# Altered layer on an etched compound: relaxation and the one-time preferential loss

**Conventions.** A compound $\mathrm{A}_x\mathrm{B}_{1-x}$, with $0<x<1$, is etched through a mixed surface layer. The layer holds $N$ atoms of A and B together per unit area; atoms taken up from the plasma are not counted. The fraction of A among these $N$ atoms is $\theta$. The losses to the gas, in atoms per area and time, are $r_A$ and $r_B$, and $J=r_A+r_B$. Nothing returns from the gas, and the bulk feeds the layer with atoms of composition $x$.

For the rate law, the layer is well mixed and

$$r_A=k_A\theta,\qquad r_B=k_B(1-\theta),$$

with constant $k_A,k_B>0$. These coefficients have the unit of a flux. Etching starts at $t=0$ with $\theta=x$.

## Problem 1. Where the crossed weights come from

For constant $N$, find the equation of motion of $\theta$. Explain why $k_B$ is weighted with $x$, the bulk fraction of A.

**Solution.** Constant $N$ means that every atom lost is replaced by one from the bulk. The total supply is therefore $J$, and its A part is $xJ$:

$$N\frac{d\theta}{dt}=xJ-k_A\theta .$$

Inserting $J=k_A\theta+k_B(1-\theta)$ gives

$$N\frac{d\theta}{dt}=xk_B-K\theta,\qquad K=xk_B+(1-x)k_A .$$

The weights follow from counting the replacements that change the composition. A lost A atom changes it if a B atom takes its place, which has probability $1-x$. A lost B atom changes it if an A atom takes its place, which has probability $x$. Hence $(1-x)k_A$ and $xk_B$ are the two conversion coefficients.

In matrix form, for the fractions $\theta$ and $1-\theta$,

$$N\frac{d}{dt}\begin{pmatrix}\theta\\1-\theta\end{pmatrix}=\begin{pmatrix}-(1-x)k_A&xk_B\\(1-x)k_A&-xk_B\end{pmatrix}\begin{pmatrix}\theta\\1-\theta\end{pmatrix}.$$

The matrix has the eigenvalues $0$ and $-K$. The first expresses the fixed number of atoms, the second the relaxation.

*Comment on a look-alike.* The removal flux at the start is $J(0)=xk_A+(1-x)k_B$, with the weights uncrossed. The difference is

$$K-J(0)=(1-2x)(k_A-k_B).$$

It vanishes at $x=1/2$, so a 1:1 compound cannot reveal an interchange of the weights.

## Problem 2. The exponential and its end point

Solve for $\theta(t)$. Find the steady composition and the steady removal flux, and show what goes wrong if the supply is held at its steady value during the transient.

**Solution.** Setting the derivative to zero gives

$$\theta_{ss}=\frac{xk_B}{K}.$$

The deviation obeys $N\,d(\theta-\theta_{ss})/dt=-K(\theta-\theta_{ss})$, so with $\theta(0)=x$

$$\theta(t)=\theta_{ss}+(x-\theta_{ss})e^{-t/\tau},\qquad \frac1\tau=\frac KN=\frac{xk_B+(1-x)k_A}{N}.$$

Subtracting the steady value from $x$ gives

$$x-\theta_{ss}=\frac{x(1-x)(k_A-k_B)}{K}.$$

The layer thus becomes poor in whichever element has the larger coefficient.

The steady removal flux is

$$J_{ss}=k_A\theta_{ss}+k_B(1-\theta_{ss})=\frac{k_Ak_B}{K},\qquad \frac1{J_{ss}}=\frac{x}{k_A}+\frac{1-x}{k_B}.$$

Its A part is $k_A\theta_{ss}=xJ_{ss}$. The gas therefore receives the two elements in the bulk ratio, although the layer does not have that ratio: the lower fraction of the faster element compensates its larger coefficient.

*Comment on the frozen supply.* If $J$ is replaced by $J_{ss}$ in the balance, then $N\,d\theta/dt=xJ_{ss}-k_A\theta$. This has the correct end point $\theta_{ss}$ but the rate $k_A/N$. The correct coefficient is

$$K=k_A-x(k_A-k_B).$$

The second term is the feedback through the supply: when $k_A>k_B$, a layer richer in A loses more atoms and so draws in more A from the bulk.

## Problem 3. The loss as a difference of inventories

Define the excess loss of A as the loss beyond its bulk share of all atoms removed,

$$E(t)=\int_0^t(r_A-xJ)\,dt'.$$

Find $E$ without using the exponential. Then let $N$ vary in time.

**Solution.** For constant $N$ the balance reads $r_A-xJ=-N\,d\theta/dt$. Integration gives

$$E(t)=N[x-\theta(t)],\qquad E_\infty=N(x-\theta_{ss}).$$

The integration used neither the linear rate law nor constant coefficients. These enter through the value of $\theta_{ss}$ and the time taken to reach it.

Now let the bulk supply $F(t)$ differ from $J(t)$, as it does while the layer is forming. The two balances are

$$\frac{dN}{dt}=F-J,\qquad \frac{d(N\theta)}{dt}=xF-r_A .$$

Multiplying the first by $x$ and subtracting the second removes $F$:

$$r_A-xJ=\frac{d}{dt}\bigl[N(x-\theta)\bigr].$$

At the start $N(x-\theta)$ is zero, either because $\theta=x$ or because no layer exists yet. The loss is then $E=N(x-\theta)$ with the final $N$ and the final $\theta$. The history of the layer's growth drops out. The single exponential of Problem 2, in contrast, was derived for constant $N$.

Since $\theta_{ss}>0$, the loss satisfies $E_\infty<Nx$ at constant $N$: it is smaller than the amount of A that the layer held at the start.

## Problem 4. Three quantities that can all be called "excess"

Two other baselines are possible. One compares the loss of A with its own steady rate, the other with the loss of B:

$$E_1=\int_0^\infty(r_A-k_A\theta_{ss})\,dt,\qquad E_2=\int_0^\infty\left(r_A-\frac{x}{1-x}r_B\right)dt .$$

Relate both to $E_\infty$ for constant $N$, and find the extra number of atoms removed in the transient.

**Solution.** With the exponential of Problem 2,

$$E_1=k_A(x-\theta_{ss})\tau=\frac{k_A}{K}E_\infty .$$

For the other baseline, $r_A-xJ=(1-x)r_A-xr_B$. Division by $1-x$ gives

$$E_2=\frac{E_\infty}{1-x}.$$

The total removal flux also relaxes: $J-J_{ss}=(k_A-k_B)(\theta-\theta_{ss})$. Its integral is

$$G=\int_0^\infty(J-J_{ss})\,dt=\frac{k_A-k_B}{K}\,N(x-\theta_{ss})=\frac{N(x-\theta_{ss})^2}{x(1-x)}\ge0 .$$

The last form uses the expression for $x-\theta_{ss}$ from Problem 2. The square shows that a surface starting at bulk composition loses extra atoms in the transient whichever element is the faster one.

The baselines are now connected. Splitting $r_A-xJ_{ss}$ into $(r_A-xJ)+x(J-J_{ss})$ gives

$$E_1=E_\infty+xG .$$

Thus $E_1$ contains the preferential loss and, in addition, the A share of the temporarily faster etching. The result $N(x-\theta_{ss})$ belongs to the baseline $xJ$.

## Problem 5. What "one-time" means

After the steady state $\theta_1$ is reached, the plasma setting is changed so that the new steady state is $\theta_2$, with the same $N$. Find the excess loss in the second step. Treat also an interruption after which the same setting resumes on an unchanged layer.

**Solution.** Integrating $r_A-xJ=-N\,d\theta/dt$ over the second step gives

$$E_{1\to2}=N(\theta_1-\theta_2).$$

Together with the first step, the loss is $N(x-\theta_1)+N(\theta_1-\theta_2)=N(x-\theta_2)$. The intermediate composition cancels.

If the second setting has $k_A=k_B$, then $\theta_2=x$ and the sum is zero: the second step takes back the whole excess of the first by removing A below its bulk share.

If the same setting resumes on an unchanged layer, then $\theta_1=\theta_2$ and no further excess arises. The loss is paid once per change of the layer, not once per unit of etched depth.

## Problem 6. InP in a Cl₂/Ar plasma

An InP surface in a Cl₂/Ar plasma carries a mixed layer that is 2 nm thick at the start. Take A = P and B = In, so $x=1/2$. The model uses an assumed density of 4 × 10²² cm$^{-3}$ for In and P atoms together, in the bulk and in the initial layer. The assumed removal coefficients are $k_P=$ 2 × 10¹⁶ cm$^{-2}$ s$^{-1}$ and $k_{In}=$ 5 × 10¹⁵ cm$^{-2}$ s$^{-1}$, and $N$ stays constant. Find the relaxation time, the steady composition and the phosphorus loss, and the effect of this loss on the totals after 60 s.

**Solution.** The layer contains

$$N=nd,$$

which is 8.00 × 10¹⁵ cm$^{-2}$. At $x=1/2$ the relaxation coefficient is the mean $K=(k_P+k_{In})/2$, or 1.25 × 10¹⁶ cm$^{-2}$ s$^{-1}$. The relaxation time $\tau=N/K$ is 0.640 s. The deviation from the steady composition falls to 1/100 of its initial value after $\tau\ln100$, or 2.95 s.

The steady phosphorus fraction is

$$\theta_{ss}=\frac{k_{In}}{k_P+k_{In}},$$

with the value 0.200. The model layer is therefore rich in indium. The steady removal flux $J_{ss}=k_Pk_{In}/K$ is 8.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$. Divided by $n$, it gives a steady etch rate of 2 nm/s.

The steady flux replaces $N$ atoms in the time $N/J_{ss}$, here 1 s. For $x=1/2$,

$$K^2-k_Pk_{In}=\frac{(k_P-k_{In})^2}{4}\ge0,$$

so $\tau\le N/J_{ss}$: relaxation takes no longer than one steady turnover of the layer.

The quantities of Problems 3 and 4 are:

| Quantity | Formula at $x=1/2$ | Atoms per cm² |
|---|---|---|
| P lost beyond its share of all atoms removed, $E_\infty$ | $N(1/2-\theta_{ss})$ | 2.40 × 10¹⁵ |
| P lost beyond its steady rate, $E_1$ | $k_PE_\infty/K$ | 3.84 × 10¹⁵ |
| P lost beyond In lost, $E_2$ | $2E_\infty$ | 4.80 × 10¹⁵ |
| Extra atoms of both kinds, $G$ | $4N(1/2-\theta_{ss})^2$ | 2.88 × 10¹⁵ |

The preferential loss $E_\infty$ equals the phosphorus content of a bulk InP slab of thickness $E_\infty/(xn)$, which is 1.20 nm. The extra removal $G$ moves the boundary between layer and bulk forward by $G/n$, or 0.720 nm, relative to etching at the steady rate from the start.

The phosphorus flux $r_P$ falls while the indium flux $r_{In}$ rises, and both approach the same steady value $J_{ss}/2$. The fluxes are plotted against the time since the start of etching, with $N=$ 8.00 × 10¹⁵ cm$^{-2}$, $k_P=$ 2 × 10¹⁶ cm$^{-2}$ s$^{-1}$ and $k_{In}=$ 5 × 10¹⁵ cm$^{-2}$ s$^{-1}$ held fixed. Continued to long times, the area between $r_P$ and $J/2$ is $E_\infty$, that between $r_P$ and the horizontal line is $E_1$, and that between $r_P$ and $r_{In}$ is $E_2$.

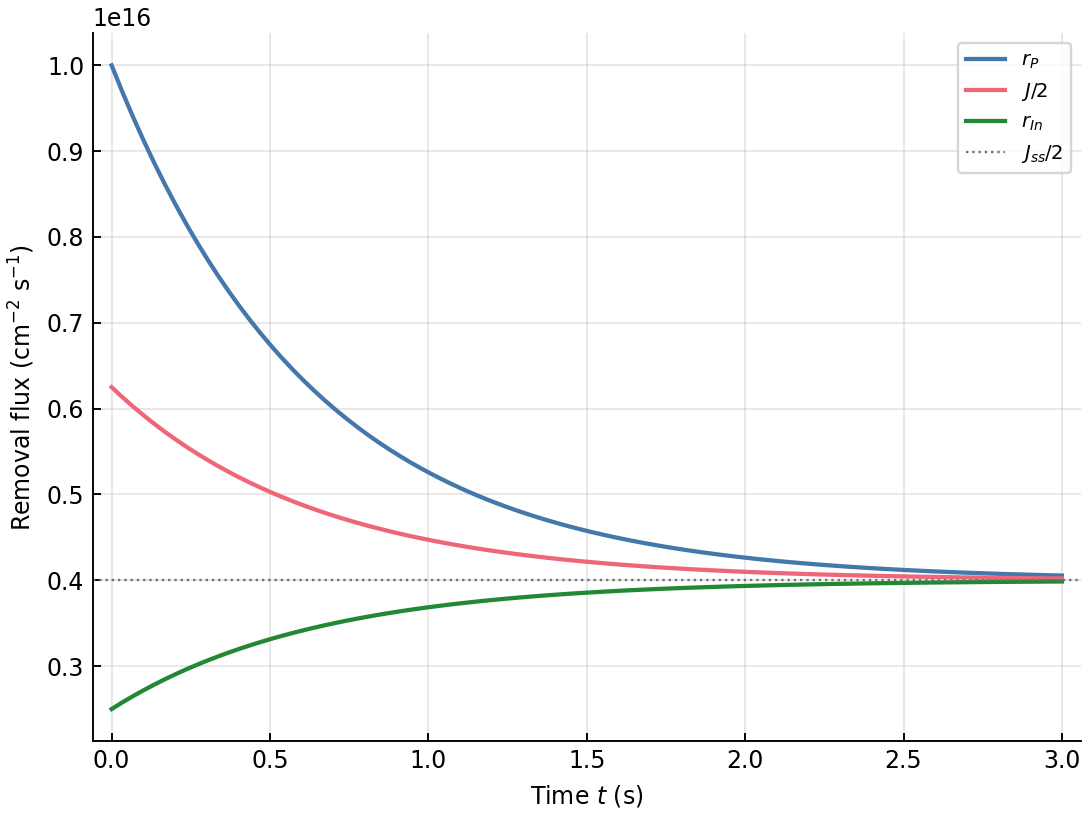

For the totals after time $t$, let $q=1-e^{-t/\tau}$. All atoms removed, and the parts due to each element, are

$$R=J_{ss}t+Gq,\qquad L_P=\frac R2+E_\infty q,\qquad L_{In}=\frac R2-E_\infty q .$$

After 60 s, $L_P$ is 2.44 × 10¹⁷ cm$^{-2}$ and $L_{In}$ is 2.39 × 10¹⁷ cm$^{-2}$. Their ratio is 1.020, and the preferential loss makes up 0.984 percent of the phosphorus removed. As $t$ grows, $R$ grows without bound while $E_\infty q$ approaches $E_\infty$, so the ratio $L_P/L_{In}$ tends to 1. The missing phosphorus remains visible in the composition of the layer, where it amounts to $N(x-\theta_{ss})$ atoms per area.